# Mean first-passage time in milestoning

## Statement

Milestoning cuts a trajectory into segments. Each runs from the first arrival at one of a set of surfaces, the milestones, to the first arrival at a different one. Let $K_{ij}$ be the probability that a segment begun on milestone $i$ ends on milestone $j$, let the lifetime $t_i$ be its mean duration, and let the column $p_0$ hold the probabilities of starting on each milestone. The mean first-passage time (MFPT) to the absorbing product milestone is

$$\tau=p_0^{\mathsf T}(I-K)^{-1}t, \tag{1}$$

provided that $K$ and $t$ are averages over the first-hitting-point distributions defined in Problem 2. If the milestones are isocommittor surfaces, the sequence of milestone indices is a Markov chain and $K$ is independent of where the segments begin. In one dimension every set of point milestones has this property, and (1) gives the MFPT of the underlying diffusion at any spacing.

## Premises and notation

The position $X(s)$ at time $s$ follows overdamped Langevin dynamics in a smooth potential $U$, with a constant diffusion coefficient $D$, $\beta=1/k_{\mathrm B}T$ and a standard Wiener process $W$:

$$dX=-\beta D\,\nabla U\,ds+\sqrt{2D}\,dW .$$

With the Boltzmann factor $w=e^{-\beta U}$, the generator is

$$\mathcal Lf=\frac{D}{w}\,\nabla\cdot(w\nabla f).$$

The milestones $M_0,\dots,M_N$ are disjoint smooth surfaces. The motion takes place in a bounded, connected region $\Omega$ enclosed by a reflecting wall and by the product milestone $M_N$, where it is stopped.

The trajectory starts on a milestone at $s_0=0$, which counts as hit number 0. Hit $k+1$ occurs at the first time $s_{k+1}>s_k$ at which the trajectory touches a milestone different from that of hit $k$; recrossings of the current milestone are not hits. Hit $k$ has position $Y_k$ and milestone index $\alpha_k$. If $\nu$ is the number of the hit on $M_N$, the MFPT is $\tau=\mathbb E[s_\nu]$. We take $\mathbb E[s_\nu]$ and $\mathbb E[\nu]$ to be finite and every milestone to be hit with positive probability.

The matrix $K$, the unit matrix $I$ and the columns $t$ and $p_0$ carry the indices $0,\dots,N-1$. The product is left out, so that the absorption probability is the deficit of a row, $K_{iN}=1-\sum_{j<N}K_{ij}$.

We use the strong Markov property of the diffusion and two consequences of Dynkin's formula for a subregion of $\Omega$. The mean $h(x)$ of a function $f$ at the exit point, for a start at $x$, solves $\mathcal Lh=0$ with $h=f$ on the exit surfaces. The mean exit time solves $\mathcal L\theta=-1$ with $\theta=0$ on them. Both have zero normal derivative on the wall.

## Problem 1. Counting visits

Suppose that from every index a path of positive transition probabilities leads to $N$. Show that

$$(I-K)^{-1}=\sum_{k=0}^{\infty}K^k, \tag{2}$$

and that a Markov chain with matrix $K$ makes on average $n_i$ visits to $i$, where $n^{\mathsf T}=p_0^{\mathsf T}(I-K)^{-1}$.

**Solution.** A shortest path to $N$ repeats no index and so has at most $N$ steps. Hence there is a $\gamma>0$ such that, from every start, absorption within $N$ steps has probability at least $\gamma$. The row sums of $K^k$ are the probabilities of surviving $k$ steps, and they are at most $(1-\gamma)^m$ for $k\ge mN$. The series in (2) therefore converges. Letting $m\to\infty$ in

$$(I-K)\sum_{k=0}^{m-1}K^k=I-K^m$$

proves (2). The probability that the chain is at $i$ after $k$ steps is $(p_0^{\mathsf T}K^k)_i$, and its sum over $k$ is the mean number of visits.

## Problem 2. The MFPT from first-hitting-point distributions

For a segment begun at the point $y$ of a milestone, let $\kappa_j(y)$ be the probability of ending on $M_j$ and $\theta(y)$ the mean duration. Pool all hits on $M_i$ before absorption into the measure

$$\mu_i(dy)=\sum_{k=0}^{\infty}\mathbb P(k<\nu,\;Y_k\in dy),\qquad y\in M_i .$$

Its total mass $n_i$ is the mean number of hits on $M_i$, and $\rho_i=\mu_i/n_i$ is the first-hitting-point distribution. Show that (1) holds with

$$K_{ij}=\int_{M_i}\kappa_j(y)\,\rho_i(dy),\qquad t_i=\int_{M_i}\theta(y)\,\rho_i(dy), \tag{3}$$

whether or not the indices $\alpha_k$ form a Markov chain.

**Solution.** The passage time is the sum of the segment durations. The event $k<\nu$ is decided by the path up to $s_k$, and by the strong Markov property the mean duration of the next segment, given that path, is $\theta(Y_k)$. All terms are non-negative, so sum and expectation may be interchanged:

$$\tau=\sum_{k=0}^{\infty}\mathbb E\big[\mathbf 1_{k<\nu}\,\theta(Y_k)\big]=\sum_{i<N}\int_{M_i}\theta\,d\mu_i=\sum_{i<N}n_it_i . \tag{4}$$

The same argument with $\kappa_j$ in place of $\theta$ shows that the mean number of segments from $M_i$ to $M_j$ is $n_iK_{ij}$. Each hit on $M_j$ is either the start or the end of a segment, so

$$n_j=p_{0,j}+\sum_{i<N}n_iK_{ij},\qquad\text{that is,}\qquad n^{\mathsf T}(I-K)=p_0^{\mathsf T}. \tag{5}$$

The trajectory hits $M_i$ with positive probability and reaches $M_N$ with probability 1. Some finite sequence of indices from $i$ to $N$ therefore occurs with positive probability, and each of its steps has a positive transition probability. By Problem 1, $I-K$ is invertible. Solving (5) for $n$ and inserting it in (4) gives (1). No Markov property of the indices has been used.

## Problem 3. Isocommittor milestones

Let $M_0$ divide $\Omega$ into a reactant region and a transition region that extends to $M_N$. The committor $q(x)$ is the probability of reaching $M_N$ before $M_0$. It is 0 on $M_0$ and in the reactant region, is 1 on $M_N$, and solves $\mathcal Lq=0$ in between. Choose the intermediate milestones as level surfaces $q=z_i$, with $0=z_0<z_1<\dots<z_N=1$; these are called isocommittor or optimal milestones. Assume $\nabla q\ne0$ on every milestone, the gradient on $M_0$ and $M_N$ being taken from the transition region. Put

$$\Delta_i=z_{i+1}-z_i,\qquad c_0=\frac1{\Delta_0},\qquad c_i=\frac1{\Delta_{i-1}}+\frac1{\Delta_i}\quad(0<i<N).$$

Show that the indices form a Markov chain with $K_{01}=1$ and, for $0<i<N$,

$$K_{i,i+1}=\frac{\Delta_{i-1}}{\Delta_{i-1}+\Delta_i},\qquad K_{i,i-1}=\frac{\Delta_i}{\Delta_{i-1}+\Delta_i}, \tag{6}$$

and that for a start on $M_0$

$$n_i=(1-z_i)\,c_i . \tag{7}$$

**Solution.** The function $q(X(s))$ is continuous in time, so a segment from $M_0$ ends on $M_1$ and a segment from any other $M_i$ ends on $M_{i-1}$ or $M_{i+1}$. Between these two surfaces $\mathcal Lq=0$, so $q$ at the starting point $y$ equals the mean of $q$ at the end point:

$$z_i=\kappa_{i+1}(y)\,z_{i+1}+\big[1-\kappa_{i+1}(y)\big]z_{i-1}.$$

The solution $\kappa_{i+1}(y)=(z_i-z_{i-1})/(z_{i+1}-z_{i-1})$ is the same for all $y$ on $M_i$, and its average over any distribution is (6). Given the whole path up to $s_k$, the probability of $\alpha_{k+1}=j$ is thus $K_{\alpha_kj}$. Averaging over all paths with a given history of indices leaves this value unchanged, which is the Markov property.

To prove (7), insert it in (5), whose solution is unique. With (6) and (7), the mean numbers of forward and backward segments from $M_i$ are $(1-z_i)/\Delta_i$ and $(1-z_i)/\Delta_{i-1}$. The arrivals at $M_j$, for $0<j<N$, add up to

$$\frac{1-z_{j-1}}{\Delta_{j-1}}+\frac{1-z_{j+1}}{\Delta_j}=\left(\frac{1-z_j}{\Delta_{j-1}}+1\right)+\left(\frac{1-z_j}{\Delta_j}-1\right)=n_j .$$

For $j=N-1$ the second term on the left vanishes, as absorption requires. At $M_0$ the start and the returns give $1+(1-z_1)/\Delta_0=1/\Delta_0=n_0$.

## Problem 4. The hitting density on isocommittor milestones

The lifetimes in (3) are still averages over $\rho_i$. Define the surface densities

$$\sigma_i=\frac{w\,|\nabla q|}{J}\quad\text{on }M_i,\qquad J=\int_{M_i}w\,|\nabla q|\,dA . \tag{8}$$

Show that $J$ is the same on every milestone, and that $\rho_i$ has the density $\sigma_i$ if the starting point is drawn from $\sigma_0$.

**Solution.** Orient the milestones towards increasing $q$, so that the normal derivative is $\partial_\perp q=|\nabla q|$. In the transition region the field $w\nabla q$ has zero divergence and no flux through the wall. By the divergence theorem its flux $J$ is the same through every milestone.

Take $0<i<N$ and a smooth function $f$ on $M_{i-1}$ and $M_{i+1}$, and let $h(x)$ be the mean of $f$ at the exit point from the region between them. Since $\mathcal Lh=\mathcal Lq=0$ there, the fields $w\nabla h$ and $w(h\nabla q-q\nabla h)$ have zero divergence, and neither has a flux through the wall. For $m=i-1,i,i+1$ put

$$H_m=\int_{M_m}w\,h\,|\nabla q|\,dA,\qquad C=\int_{M_m}w\,\partial_\perp h\,dA .$$

The flux $C$ of the first field is independent of $m$, and so is the flux $H_m-z_mC$ of the second. The three values $H_m$ therefore lie on a straight line as a function of $z_m$. Linear interpolation has the weights (6), so

$$H_i=K_{i,i-1}H_{i-1}+K_{i,i+1}H_{i+1}.$$

After division by $J$, the left side is the mean of $f$ at the end of a segment begun with density $\sigma_i$. On the right $h=f$, so that side becomes the mean of $f$ over the mixture $K_{i,i-1}\sigma_{i-1}+K_{i,i+1}\sigma_{i+1}$. As $f$ is arbitrary, this mixture is the distribution of the end point.

For $i=0$, $h$ solves $\mathcal Lh=0$ in the whole region on the reactant side of $M_1$, whose remaining boundary is the wall. Then $C=0$ and $H_0=H_1$, so a segment begun with $\sigma_0$ ends with $\sigma_1$.

By induction on $k$, the distribution of every hit $Y_k$ is a mixture of the $\sigma_i$. The pooled measure $\mu_i$ is therefore proportional to $\sigma_i$.

## Problem 5. Lifetimes and independence of the spacing

Let $\phi_i(q)$ be the function that is linear between successive levels, equals 1 at $z_i$ and equals 0 at all other levels. Show that, for a start drawn from $\sigma_0$,

$$t_i=\frac1{DJc_i}\int_\Omega w\,\phi_i(q)\,dV, \tag{9}$$

and that (1) becomes

$$\tau=\frac1{DJ}\int_\Omega w\,(1-q)\,dV, \tag{10}$$

whatever the number and the levels of the intermediate milestones.

**Solution.** Let $\theta_i(x)$ be the mean time to reach a milestone other than $M_i$. It is defined between the two neighbours of $M_i$, or on the reactant side of $M_1$ if $i=0$, and it solves $\nabla\cdot(w\nabla\theta_i)=-w/D$. By Problem 4,

$$Jt_i=\int_{M_i}w\,\theta_i\,|\nabla q|\,dA .$$

Multiply the differential equation by $\phi_i(q)$ and integrate by parts. The boundary terms vanish, because $\phi_i=0$ on the neighbouring milestones and $\partial_\perp\theta_i=0$ on the wall:

$$\frac1D\int w\,\phi_i\,dV=\int w\,\nabla\phi_i\cdot\nabla\theta_i\,dV .$$

In the layer below $M_i$ we have $\nabla\phi_i=\nabla q/\Delta_{i-1}$, and in the layer above it $\nabla\phi_i=-\nabla q/\Delta_i$. In each layer $w\nabla q\cdot\nabla\theta_i=\nabla\cdot(\theta_iw\nabla q)$. Since $\theta_i$ vanishes on the neighbours, this divergence integrates to $Jt_i$ over the lower layer and to $-Jt_i$ over the upper one. The right side is thus $c_iJt_i$, which proves (9). For $i=0$, $\phi_0$ is constant in the reactant region, and the upper layer gives $Jt_0/\Delta_0=c_0Jt_0$.

In the product of (7) and (9) the factor $c_i$ cancels, and (4) gives

$$\tau=\frac1{DJ}\int_\Omega w\sum_{i<N}(1-z_i)\,\phi_i(q)\,dV .$$

The sum is linear between successive levels and equals $1-z_j$ at every level $z_j$, including $z_N=1$. It therefore equals $1-q$, which proves (10). Neither $q$ nor $J$ depends on the intermediate milestones.

## Problem 6. One dimension

Take a reflecting wall at $a$ and point milestones $a<x_0<\dots<x_N$. For $0\le i<N$ define

$$S_i=\int_{x_i}^{x_{i+1}}e^{\beta U}dx,\qquad G_i=\int_{x_i}^{x_{i+1}}w\,dx,$$

$$B_i=\frac1{S_i}\int_{x_i}^{x_{i+1}}dx\,w(x)\int_{x_i}^{x}dy\,e^{\beta U(y)},$$

and put $B_{-1}=\int_a^{x_0}w\,dx$ and $S=\sum_iS_i$. Show that, for $0<i<N$,

$$K_{i,i+1}=\frac{S_{i-1}}{S_{i-1}+S_i},\qquad t_i=\frac{S_{i-1}S_i}{S_{i-1}+S_i}\,\frac{B_{i-1}+G_i-B_i}{D}, \tag{11}$$

while $K_{01}=1$ and $t_0=S_0(B_{-1}+G_0-B_0)/D$. Show also that the components of the column $\boldsymbol\tau=(I-K)^{-1}t$ are

$$\tau_i=\frac1D\int_{x_i}^{x_N}dy\,e^{\beta U(y)}\int_a^y dx\,w(x). \tag{12}$$

**Solution.** The equation $\mathcal Lq=0$ makes $wq'$ constant. Between $x_0$ and $x_N$, therefore,

$$q(x)=\frac1S\int_{x_0}^{x}e^{\beta U(y)}dy,\qquad J=\frac1S,\qquad\Delta_i=\frac{S_i}{S}.$$

The committor increases strictly, so any points are isocommittor milestones, and (6) gives the first part of (11). On the interval from $x_i$ to $x_{i+1}$, the rising function $\phi_{i+1}=(q-z_i)/\Delta_i$ has the weighted integral $\int w\,\phi_{i+1}\,dx=B_i$. The falling function $\phi_i=1-\phi_{i+1}$ has $G_i-B_i$, and the reactant region contributes $B_{-1}$ to the integral of $w\phi_0$. Inserting these in (9) gives the lifetimes.

In (10), $S[1-q(x)]$ is the integral of $e^{\beta U(y)}$ from $\max(x,x_0)$ to $x_N$. Interchanging the order of the two integrations gives (12) for $i=0$.

For general $i$, note that each $\rho_i$ is concentrated on one point, so $K$ and $t$ do not depend on $p_0$. By Problem 2, $\tau_i$ is then the MFPT from $x_i$. Call the right side of (12), with a variable lower limit $x$, $u(x)$. It obeys $Dwu'=-\int_a^xw\,dy$, so that $\mathcal Lu=-1$, $u'(a)=0$ and $u(x_N)=0$. These equations determine the mean exit time, so $u(x_i)=\tau_i$.

## Problem 7. A double well with equally spaced milestones

Model an ion moving between two neighbouring sites of a memory oxide by overdamped motion in

$$U(x)=E_b\left(\frac{x^2}{L^2}-1\right)^2$$

at $T$ = 500 K. The assumed parameters are $E_b$ = 0.25 eV, $L$ = 0.15 nm, $D$ = 10 nm²/ns and a reflecting wall at $a=-2L$; the results are those of this model. Place the milestones at $x_i=-L+2Li/N$, so that the start and the product lie at the two minima. Show that $N=6$ and $N=2$ both give $\tau$ = 155.0 ps, and that this equals

$$\tau=\frac SD\int_{-2L}^{0}w\,dx . \tag{13}$$

**Solution.** The reduced barrier is $\beta E_b$ = 5.80, and the unit of time is $L^2/D$ = 2.25 ps. For $N=6$, quadrature gives $B_{-1}/L$ = 0.1668, $S/L$ = 179.6 and the following integrals.

| $i$ | $S_i/L$ | $G_i/L$ | $B_i/L$ |
|---|---|---|---|
| 0 | 0.7548 | 0.1972 | 0.04361 |
| 1 | 11.57 | 0.01803 | 0.002263 |
| 2 | 77.46 | 0.001638 | 4.982 × 10⁻⁴ |
| 3 | 77.46 | 0.001638 | 0.001140 |
| 4 | 11.57 | 0.01803 | 0.01577 |
| 5 | 0.7548 | 0.1972 | 0.1536 |

Problem 6 turns these into $K$ and $t$, with $K_{i,i-1}=1-K_{i,i+1}$, and (7) gives the numbers of hits. The system $(I-K)\boldsymbol\tau=t$ reads

$$\tau_0=t_0+\tau_1,\qquad\tau_i=t_i+K_{i,i-1}\tau_{i-1}+K_{i,i+1}\tau_{i+1}\quad(1\le i\le5),$$

with $\tau_6=0$. Its solution is the last column below.

| $i$ | $x_i/L$ | $z_i$ | $K_{i,i+1}$ | $t_i$ (ps) | $n_i$ | $\tau_i$ (ps) |
|---|---|---|---|---|---|---|
| 0 | −1 | 0 | 1 | 0.5441 | 237.9 | 155.0 |
| 1 | −2/3 | 0.0042 | 0.0612 | 0.09467 | 252.4 | 154.5 |
| 2 | −1/3 | 0.0686 | 0.1300 | 0.07710 | 16.61 | 144.6 |
| 3 | 0 | 1/2 | 1/2 | 0.08684 | 2.318 | 77.81 |
| 4 | 1/3 | 0.9314 | 0.8700 | 0.07710 | 1.224 | 10.85 |
| 5 | 2/3 | 0.9958 | 0.9388 | 0.09467 | 1.065 | 0.7590 |

With $p_0=(1,0,\dots,0)^{\mathsf T}$, equation (1) gives $\tau=\tau_0$ = 155.0 ps. A passage consists on average of $\sum_in_i$ = 512 segments. By (4), those begun on the first two milestones account for 98.9 % of the MFPT.

For $N=2$ the milestones are $-L$, $0$ and $L$. Symmetry gives $z_1=1/2$, so (7) yields $n_0=n_1=2$. The lifetimes are $t_0$ = 77.21 ps and $t_1$ = 0.2959 ps, and $\tau=2(t_0+t_1)$ = 155.0 ps.

The plot below shows the MFPT (12) of the diffusion as a function of the starting position, for $\beta E_b$ = 5.80 and $L$ = 0.15 nm, together with the milestoning values $\tau_i$ for $N=6$ and $N=2$. Both sets of points lie on the curve, whatever their spacing. The MFPT is nearly constant in the reactant well and falls steeply across the barrier, at whose top it is about half of $\tau$.

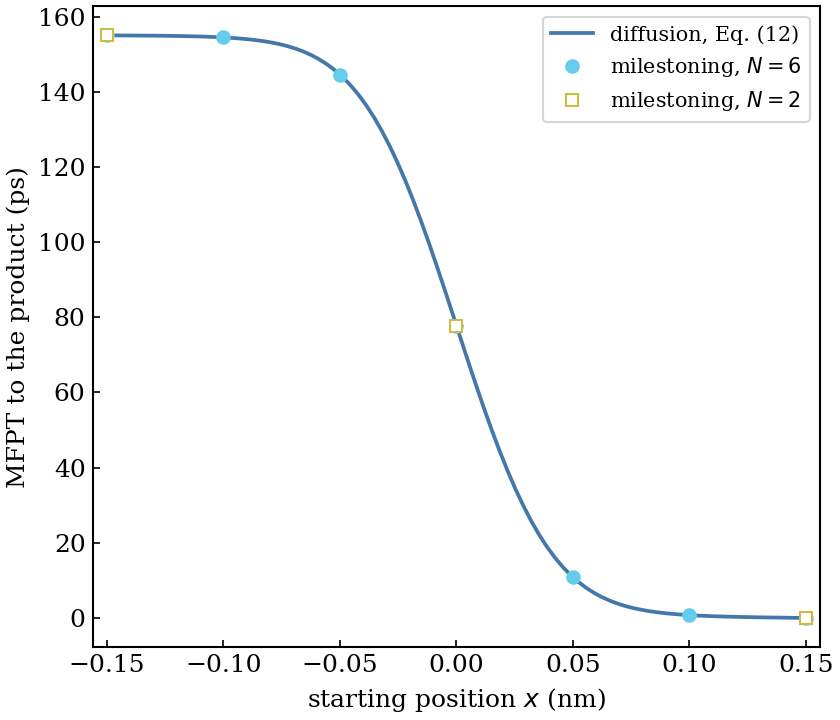

To prove (13), write the inner integral of (12) as $\int_{-2L}^0w\,dx+\int_0^yw\,dx$. Since $U$ is even, the second part is odd in $y$ and drops out of an integral against $e^{\beta U(y)}$ between symmetric limits. For $x_i\le0$ we have $x_{N-i}=-x_i$ and $z_{N-i}=1-z_i$, so

$$\tau_i-\tau_{N-i}=(1-2z_i)\,\frac SD\int_{-2L}^0w\,dx . \tag{14}$$

The case $i=0$ is (13), whose two single integrals give 155.0 ps.

## Problem 8. An error at the barrier top

In the same double well let $N$ be even, so that milestone $m=N/2$ lies at the barrier top. Change $K_{m,m+1}$ by $\varepsilon$ and $K_{m,m-1}$ by $-\varepsilon$, keeping all other probabilities and all lifetimes fixed. Show that the MFPT computed from (1) obeys

$$\frac{d\tau}{d\varepsilon}\bigg|_{\varepsilon=0}=-2\tau$$

for every even $N$.

**Solution.** Differentiating $(I-K)\boldsymbol\tau=t$ gives $(I-K)\,d\boldsymbol\tau/d\varepsilon=(dK/d\varepsilon)\,\boldsymbol\tau$. Multiply from the left by $n^{\mathsf T}$ and use (5), with $\tau_N=0$:

$$\frac{d\tau}{d\varepsilon}=n^{\mathsf T}\frac{dK}{d\varepsilon}\,\boldsymbol\tau=n_m(\tau_{m+1}-\tau_{m-1}).$$

By symmetry $z_m=1/2$ and $\Delta_{m-1}=\Delta_m$, so (7) gives $n_m=1/\Delta_m$. Equations (13) and (14) give $\tau_{m-1}-\tau_{m+1}=(1-2z_{m-1})\tau=2\Delta_m\tau$. The derivative is therefore $-2\tau$, independent of the spacing. For the model of Problem 7 it equals −310.0 ps, and to first order an overestimate $\varepsilon$ of the forward probability at the barrier top lowers the computed MFPT by the fraction $2\varepsilon$.